## Moving front of hydrogen passivation

Hydrogen that enters gallium-doped silicon through its surface is captured by the gallium acceptors and makes them electrically inactive. If every empty acceptor captures hydrogen at once and keeps it, the passivated layer ends at a sharp front. The position of this front follows from diffusion through the passivated layer and from the number of acceptors that must be filled.

### Premises and conventions

The silicon occupies $x>0$, and all quantities depend on the depth $x$ and the time $t$ alone. Let $C(x,t)$ be the concentration of free hydrogen, $N$ the concentration of gallium acceptors, and $s(t)$ the depth of the front. The premises are:

1. The acceptors are immobile and uniformly distributed. Each one captures one hydrogen atom, and a captured atom is not released.
2. Capture is so fast that free hydrogen and empty acceptors do not coexist at the same depth.
3. Free hydrogen moves by Fick's law with a constant diffusivity $D$. Its flux, counted positive into the silicon, is $J=-D\,\partial C/\partial x$. Drift in an electric field and any other loss of hydrogen are left out of the model.
4. The surface holds a constant free concentration $C(0,t)=C_0>0$ for $t>0$.
5. At $t=0$ the silicon contains no hydrogen, so that $s(0)=0$.

By premises 1 and 2, all acceptors at $0<x<s(t)$ are filled, while at $x>s(t)$ all are empty and $C=0$. Behind the front no further capture takes place. Conservation of hydrogen there gives

$$
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad 0<x<s(t). \tag{1}
$$

The flux is taken to be finite for $t>0$. A jump of $C$ at the front would require an infinite gradient, so $C$ is continuous and

$$
C(s(t),t)=0. \tag{2}
$$

### The condition that moves the front

Per unit area, the silicon contains the free hydrogen $\int_0^s C\,dx$ and the captured hydrogen $Ns$. No hydrogen has passed the front, so the sum grows at the rate at which hydrogen enters through the surface:

$$
\frac{d}{dt}\left[\int_0^{s}C\,dx+Ns\right]=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}.
$$

The integral has a moving upper limit. Leibniz's rule, followed by (1) and (2), gives

$$
\frac{d}{dt}\int_0^{s}C\,dx
=C(s,t)\frac{ds}{dt}+\int_0^s D\frac{\partial^2 C}{\partial x^2}\,dx
=D\left.\frac{\partial C}{\partial x}\right|_{x=s^-}-D\left.\frac{\partial C}{\partial x}\right|_{x=0}.
$$

The superscript in $s^-$ means that the gradient is taken on the passivated side. When this is inserted into the budget, the surface terms cancel:

$$
N\frac{ds}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=s^-}. \tag{3}
$$

The hydrogen flux that arrives at the front is thus used up in filling the acceptors over which the front advances.

### Similarity solution

The premises contain no fixed length. The combination $\sqrt{Dt}$ is a length, which suggests a solution of the form

$$
C(x,t)=C_0F(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.
$$

The derivatives of $\eta$ are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. Therefore

$$
\frac{\partial C}{\partial t}=-\frac{C_0\eta}{2t}F'(\eta),\qquad
D\frac{\partial^2C}{\partial x^2}=\frac{C_0}{4t}F''(\eta),
$$

and (1) becomes the ordinary differential equation

$$
F''+2\eta F'=0.
$$

Multiplication by $e^{\eta^2}$ turns the left side into $(e^{\eta^2}F')'$. Hence $F'=-Ae^{-\eta^2}$ with a constant $A$. The error function is defined by

$$
\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}\,du .
$$

With the surface condition $F(0)=1$, integration yields

$$
F(\eta)=1-\frac{\sqrt\pi}{2}A\operatorname{erf}\eta .
$$

Condition (2) requires $F$ to vanish at $\eta=s/(2\sqrt{Dt})$. This excludes $A=0$, and for $A\neq0$ the function $F$ is strictly monotonic and has at most one zero. The zero lies at a fixed value of $\eta$, which is called $\lambda$. The front therefore obeys

$$
s(t)=2\lambda\sqrt{Dt}, \tag{4}
$$

and $F(\lambda)=0$ fixes $A=2/(\sqrt\pi\operatorname{erf}\lambda)$. The free hydrogen profile is

$$
C(x,t)=C_0\left[1-\frac{\operatorname{erf}\!\left(x/(2\sqrt{Dt})\right)}{\operatorname{erf}\lambda}\right],\qquad 0\le x\le s(t). \tag{5}
$$

The number $\lambda$ follows from (3). The left side is $N\,ds/dt=N\lambda\sqrt{D/t}$. The right side, from (5), is

$$
-D\left.\frac{\partial C}{\partial x}\right|_{x=s^-}
=\frac{DC_0}{\operatorname{erf}\lambda}\,\frac{2}{\sqrt\pi}\,e^{-\lambda^2}\,\frac{1}{2\sqrt{Dt}}
=C_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.
$$

Both sides vary as $t^{-1/2}$, so the time cancels and a constant $\lambda$ is consistent with the front condition. What remains is

$$
\boxed{\;\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_0}{N}\;} \tag{6}
$$

For $\lambda>0$ the factors $\lambda$, $e^{\lambda^2}$ and $\operatorname{erf}\lambda$ are positive and increasing. Their product rises continuously from zero without bound, so (6) has one positive root for every positive ratio $C_0/N$. Equations (4) to (6) satisfy the diffusion equation, both boundary conditions, the front condition and the initial condition.

### Few free atoms per acceptor

Let $r=C_0/N$. Inserting the definition of the error function into (6) gives

$$
r=2\lambda\int_0^\lambda e^{\lambda^2-u^2}\,du. \tag{7}
$$

For $0<u<\lambda$ the integrand lies between $1$ and $e^{\lambda^2}$. Therefore

$$
2\lambda^2<r<2\lambda^2e^{\lambda^2}.
$$

The left inequality gives $\lambda^2<r/2$, and hence $e^{\lambda^2}<e^{r/2}$. The right inequality then gives $\lambda^2>(r/2)e^{-r/2}$. Taking square roots and multiplying by $2\sqrt{Dt}$ encloses the front:

$$
e^{-C_0/(4N)}\sqrt{\frac{2DC_0t}{N}}<s(t)<\sqrt{\frac{2DC_0t}{N}}. \tag{8}
$$

As $C_0/N\to0$, the exponential tends to 1. This proves the limiting law

$$
\boxed{\;s(t)\simeq\sqrt{\frac{2DC_0t}{N}}\qquad (C_0\ll N)\;} \tag{9}
$$

The first correction follows from expanding the integrand of (7) as $1+\lambda^2-u^2+\dots$:

$$
r=2\lambda^2+\frac43\lambda^4+O(\lambda^6).
$$

Solving order by order gives $\lambda^2=r/2-r^2/6+O(r^3)$, and thus

$$
s(t)=\sqrt{\frac{2DC_0t}{N}}\left[1-\frac{C_0}{6N}+O\!\left(\frac{C_0^2}{N^2}\right)\right]. \tag{10}
$$

The limiting law has a direct reading. For small $\lambda$, $\operatorname{erf}\eta\simeq2\eta/\sqrt\pi$ throughout the passivated layer, and (5) becomes the straight line $C\simeq C_0(1-x/s)$. The flux is then $DC_0/s$, and (3) reads $N\,ds/dt=DC_0/s$. Integration from $s(0)=0$ gives $s^2=2DC_0t/N$, in agreement with (9).

### Hydrogen uptake

The amount of free hydrogen per unit area follows from (5). With $\int_0^\lambda\operatorname{erf}\eta\,d\eta=\lambda\operatorname{erf}\lambda+(e^{-\lambda^2}-1)/\sqrt\pi$,

$$
Q_{\rm free}=\int_0^sC\,dx=2C_0\sqrt{Dt}\;\frac{1-e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}\lambda}.
$$

The captured amount is $Q_{\rm trap}=Ns=2\lambda N\sqrt{Dt}$. Eliminating $N$ with (6) gives

$$
Q_{\rm trap}=2C_0\sqrt{Dt}\;\frac{e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}\lambda}.
$$

The ratio and the sum are therefore

$$
\frac{Q_{\rm free}}{Q_{\rm trap}}=e^{\lambda^2}-1,\qquad
Q_{\rm free}+Q_{\rm trap}=\frac{2C_0}{\operatorname{erf}\lambda}\sqrt{\frac{Dt}{\pi}}. \tag{11}
$$

The time derivative of the sum is $C_0\sqrt{D/(\pi t)}/\operatorname{erf}\lambda$. This equals the surface flux obtained from (5) at $x=0$, so the hydrogen budget closes.

### A balance weighted with depth

A second balance checks the root of (6). Multiply (1) by $x$ and integrate over the passivated layer. The moving limit contributes nothing because of (2), and integration by parts gives

$$
\frac{d}{dt}\int_0^s xC\,dx
=D\left[x\frac{\partial C}{\partial x}\right]_0^{s^-}-D\int_0^s\frac{\partial C}{\partial x}\,dx
=-Ns\frac{ds}{dt}+DC_0.
$$

The last step uses (3) and the boundary values $C(0,t)=C_0$ and $C(s,t)=0$. Integration over time, with $s(0)=0$, yields

$$
\frac{N s^2}{2}+\int_0^s xC\,dx=DC_0t. \tag{12}
$$

In the variables of the similarity solution, division by $NDt$ turns this into

$$
2\lambda^2+4r\int_0^\lambda\eta\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right)d\eta=r. \tag{13}
$$

The integral is positive. The limiting law (9) thus places the front too deep because it assigns the whole right side of (12) to the captured hydrogen and none to the free hydrogen.

### Numerical illustration: gallium-doped silicon

Consider a model layer of gallium-doped silicon at 130 °C with an acceptor concentration $N$ of 10¹⁷ cm⁻³, exposed to hydrogen for 120 s. The diffusivity $D$ at this temperature is assumed to be 10⁻¹⁰ cm²/s, and the free surface concentration $C_0$ is assumed to be 2 × 10¹⁶ cm⁻³. The results below belong to this model.

The concentration ratio is $C_0/N=$ 0.200. The numerical root of (6) is $\lambda=$ 0.3064, and (4) places the front at

$$
s=2\lambda\sqrt{Dt},
$$

which is 671 nm. The different estimates compare as follows.

| Expression | Front depth (nm) |
|---|---:|
| Lower bound in (8) | 659 |
| Equations (4) and (6) | 671 |
| Limiting law (9) | 693 |
| Limiting law with the first correction in (10) | 670 |

The limiting law exceeds the front depth from (4) and (6) by 3.2 percent. The inserted root also satisfies the depth-weighted balance (13).

The front depth from (4) and (6) is compared with the limiting law (9) and its first correction (10) as $C_0$ varies, with $N$ fixed at 10¹⁷ cm⁻³, $D$ at 10⁻¹⁰ cm²/s and $t$ at 120 s. The three curves merge at small $C_0$. Toward larger $C_0$ the limiting law places the front increasingly too deep, while the corrected form places it too shallow.

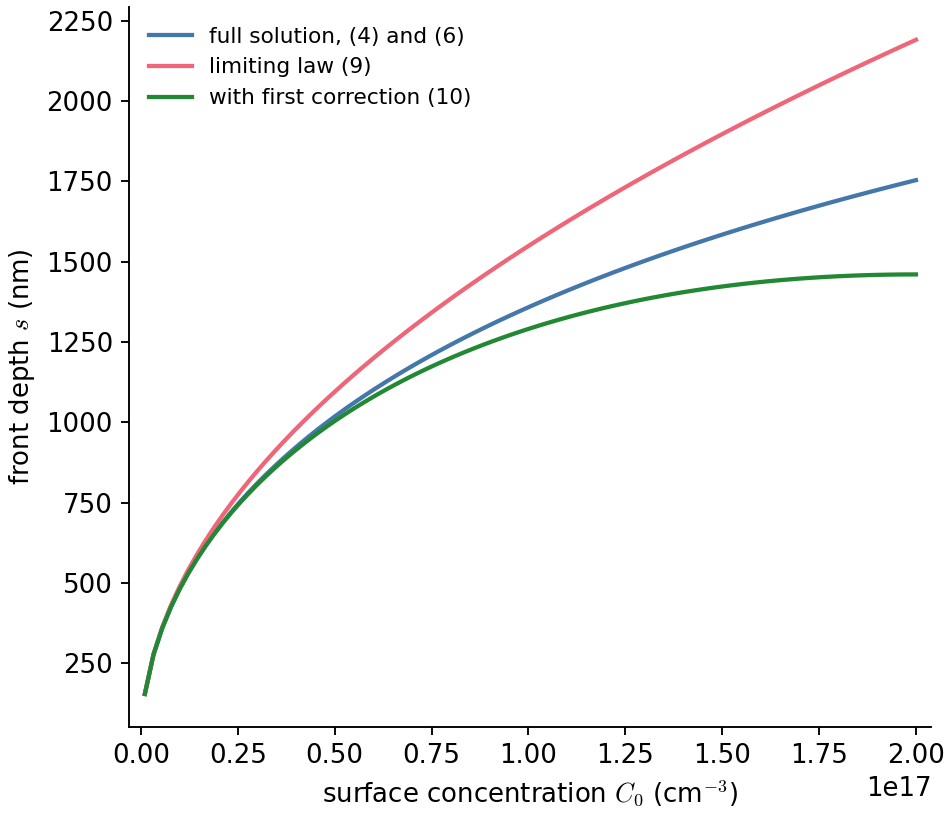

The captured hydrogen amounts to $Ns=$ 6.71 × 10¹² cm⁻², which is also the number of passivated acceptors per unit area. By (11), the free hydrogen adds 9.8 percent to this amount.

For a required passivation depth $d$ of 500 nm, inversion of (4) gives the time

$$
t_d=\frac{d^2}{4\lambda^2D},
$$

which is 66.6 s. Since $\lambda$ depends on $C_0/N$ alone, twice this depth takes four times as long under the same surface condition.